# Mixing time for a box profile in a laser-melted layer

A thin film delivers a dopant dose $Q$, in atoms per unit area, to the surface of a melt of depth $d$. Diffusion in the liquid turns the surface source into a box profile, which has concentration $Q/d$ throughout the melt and zero below it. This appendix derives the concentration at every depth and time, and the time after which the difference between top and bottom stays below a chosen fraction $\varepsilon$ of the mean.

## Premises and conventions

Depth $x$ is measured downward from the surface, so the melt occupies $0\le x\le d$. Time $t$ starts when the dopant enters the melt. The premises are:

1. The melt has a fixed depth $d$ during the time considered, and the concentration $C(x,t)$ varies with depth alone.
2. The dopant moves by diffusion with a constant liquid diffusivity $D_l$. There is no flow of the liquid.
3. No dopant crosses the surface for $t>0$, and none enters the solid at $x=d$.
4. The melt and the solid below it contain no dopant before $t=0$. At $t=0$ the whole dose lies uniformly in a top layer of thickness $w<d$, and the thin-film source is the limit $w\to0$.

Fick's laws and these premises give

$$
\frac{\partial C}{\partial t}=D_l\frac{\partial^2 C}{\partial x^2},\qquad
\left.\frac{\partial C}{\partial x}\right|_{x=0}=\left.\frac{\partial C}{\partial x}\right|_{x=d}=0,
$$

with the initial profile $C=Q/w$ for $0<x<w$ and $C=0$ for $w<x<d$.

## Step 1: the modes of the melt

Insert a product $X(x)T(t)$ into the diffusion equation and divide by $D_lXT$. One side then depends on $t$ and the other on $x$, so both equal a constant, written $-\lambda$:

$$
\frac{T'}{D_lT}=\frac{X''}{X}=-\lambda .
$$

Multiplying $X''=-\lambda X$ by $X$ and integrating by parts over the melt gives $\int_0^d X'^2\,dx=\lambda\int_0^d X^2\,dx$, because $X'$ vanishes at both ends. Hence $\lambda\ge0$, and we may write $\lambda=k^2$ with $k\ge0$.

For $k=0$ the boundary conditions leave a constant. For $k>0$ the general solution is $X=a\cos kx+b\sin kx$. The condition at $x=0$ gives $b=0$, and the condition at $x=d$ gives $\sin kd=0$. Therefore

$$
k=\frac{n\pi}{d},\qquad X_n=\cos\frac{n\pi x}{d},\qquad T_n=\exp\!\left(-\frac{n^2\pi^2D_lt}{d^2}\right),\qquad n=0,1,2,\dots
$$

## Step 2: the coefficients

The cosines $X_n$ are orthogonal and complete for square-integrable functions on $[0,d]$. The initial profile thus has a cosine series. Its constant term is the mean, $Q/d$, and its other coefficients are

$$
a_n=\frac{2}{d}\int_0^w\frac{Q}{w}\cos\frac{n\pi x}{d}\,dx
=\frac{2Q}{d}\,s_n,\qquad s_n=\frac{\sin(n\pi w/d)}{n\pi w/d}.
$$

Each term evolves with its own factor $T_n$, so

$$
C_w(x,t)=\frac{Q}{d}\left[1+2\sum_{n=1}^{\infty}s_n\cos\frac{n\pi x}{d}\,\exp\!\left(-\frac{n^2\pi^2D_lt}{d^2}\right)\right].
$$

For $t$ above any positive lower limit, the exponentials make this series and its term-by-term derivatives converge uniformly. The sum therefore satisfies the diffusion equation and both boundary conditions. As $t\to0$ it returns to the initial profile in mean square.

The solution is unique. If $u$ is the difference of two solutions with the same initial profile, then

$$
\frac{d}{dt}\int_0^d u^2\,dx=2D_l\int_0^d u\,\frac{\partial^2u}{\partial x^2}\,dx=-2D_l\int_0^d\left(\frac{\partial u}{\partial x}\right)^2dx\le0 .
$$

The integral of $u^2$ starts at zero, cannot be negative and cannot grow, so $u=0$.

## Step 3: the thin-film limit

As $w\to0$, each $s_n$ tends to 1. Since $|s_n|\le1$, the terms of the series are bounded by the summable exponentials at any fixed $t>0$, and the limit may be taken term by term:

$$
C(x,t)=\frac{Q}{d}\left[1+2\sum_{n=1}^{\infty}\cos\frac{n\pi x}{d}\,\exp\!\left(-\frac{n^2\pi^2D_lt}{d^2}\right)\right].
$$

Every cosine with $n\ge1$ integrates to zero over the melt. The integral of $C$ is therefore $Q$ at all $t>0$, and the mean concentration stays at $Q/d$.

## Step 4: top and bottom are the extremes

Define the slowest decay time and its decay factor,

$$
\tau=\frac{d^2}{\pi^2D_l},\qquad q=e^{-t/\tau},\qquad 0<q<1\quad\text{for } t>0 .
$$

The Jacobi triple product, valid for $|q|<1$, turns the series into

$$
\frac{C(x,t)}{Q/d}=\prod_{m=1}^{\infty}\left(1-q^{2m}\right)\left(1+2q^{2m-1}\cos\frac{\pi x}{d}+q^{4m-2}\right).
$$

The second bracket is at least $(1-q^{2m-1})^2>0$, and it decreases with $x$ because $\cos(\pi x/d)$ does. Hence $C$ decreases from the surface to the bottom of the melt. The top-to-bottom difference is the full spread of the profile. When it is below $\varepsilon Q/d$, the concentration at every depth lies within $\varepsilon Q/d$ of the mean.

## Step 5: the relative difference

At $x=0$ the cosines equal 1, and at $x=d$ they equal $(-1)^n$. Even terms cancel in the difference, while odd terms double:

$$
\delta(t)\equiv\frac{C(0,t)-C(d,t)}{Q/d}
=2\sum_{n=1}^{\infty}\left[1-(-1)^n\right]q^{n^2}
=4\left(q+q^9+q^{25}+\dots\right).
$$

Every term falls as time passes. The sum falls continuously from arbitrarily large values at $t\to0$ to zero at $t\to\infty$. For each $\varepsilon>0$ there is thus one time $t_\varepsilon$ with $\delta(t_\varepsilon)=\varepsilon$, and $\delta<\varepsilon$ holds precisely for $t>t_\varepsilon$.

## Step 6: the mixing time

Keeping the slowest term alone gives $4e^{-t/\tau}=\varepsilon$, whose solution is

$$
t_0=\tau\ln\frac{4}{\varepsilon}=\frac{d^2}{\pi^2D_l}\ln\frac{4}{\varepsilon}.
$$

The omitted terms are positive, so $\delta(t_0)>\varepsilon$ and $t_\varepsilon>t_0$. An upper bound on $t_\varepsilon$ fixes the size of the error. Let $0<\varepsilon\le1$ and write the odd indexes as $n=2j+1$. Then $n^2-1=4j(j+1)\ge8j$, and a geometric series bounds the sum:

$$
\delta(t)<4q\sum_{j=0}^{\infty}q^{8j}=\frac{4q}{1-q^8}.
$$

Set $q_0=\varepsilon/4$ and consider the slightly later time $t_+$ at which $q=q_+=q_0(1-q_0^8)$. Since $q_+<q_0$, the denominator obeys $1-q_+^8>1-q_0^8$, and

$$
\delta(t_+)<\frac{4q_0(1-q_0^8)}{1-q_0^8}=\varepsilon .
$$

The time sought therefore lies between two explicit limits:

$$
\boxed{\;\tau\ln\frac{4}{\varepsilon}<t_\varepsilon<\tau\left[\ln\frac{4}{\varepsilon}-\ln\!\left(1-\left(\frac{\varepsilon}{4}\right)^{8}\right)\right],\qquad \tau=\frac{d^2}{\pi^2D_l}\;}
$$

The interval is widest at $\varepsilon=1$, where its width is 1.53 × 10⁻⁵ $\tau$. To leading order at late time, the mixing criterion is thus $t>t_0$; the upper limit gives a strictly sufficient condition.

Two consequences follow. The mixing time does not depend on the dose, and at fixed $\varepsilon$ and $D_l$ it grows as the square of the melt depth.

The upper limit also suffices for a source layer of finite thickness $w$. Its relative difference is $4\sum s_nq^{n^2}$ over odd $n$, and $|s_n|\le1$ keeps the magnitude of this sum at or below $\delta(t)$.

## Numerical illustration: boron in a silicon melt

An excimer laser pulse melts silicon to a depth of 100 nm beneath a thin boron film, which supplies a dose of 10¹⁵ cm⁻². The melt is modelled with the premises above and an assumed boron diffusivity of 2 × 10⁻⁴ cm²/s in the liquid. The times below are results of this model. The allowed top-to-bottom difference is $\varepsilon=$ 0.1.

The slowest decay time is $\tau=$ 50.7 ns, and the mixing time follows as

$$
t_0=\tau\ln\frac{4}{\varepsilon},
$$

which equals 187 ns. By the bound of Step 6, $t_\varepsilon$ exceeds this value by less than 0.773 ps.

The mean concentration is 1.00 × 10²⁰ cm⁻³. At $t_0$, the series through $n=3$ gives 1.05 × 10²⁰ cm⁻³ at the surface and 9.50 × 10¹⁹ cm⁻³ at the bottom of the melt.

If the layer stays liquid at this depth for 100 ns, the decay factor is $q=$ 0.139. The odd terms through $n=5$ then give a relative difference of 0.556. This exceeds the allowed value, so the box profile has not been reached within the stated tolerance: the melt must last until $t_\varepsilon$.

Step 3 gives the concentration profiles plotted here relative to the mean $Q/d$, at four times and for a fixed melt depth of 100 nm and diffusivity of 2 × 10⁻⁴ cm²/s. The profile flattens towards the mean as time passes. At 100 ns it still falls clearly from top to bottom, whereas at $t_0$ it is nearly level.

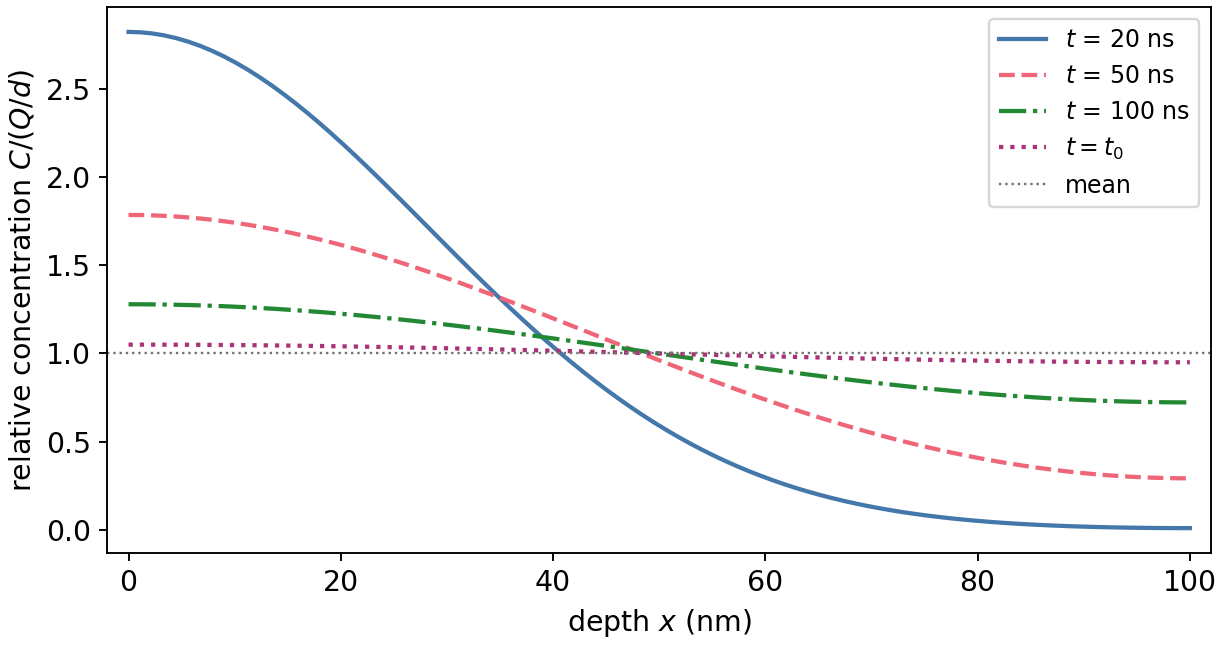

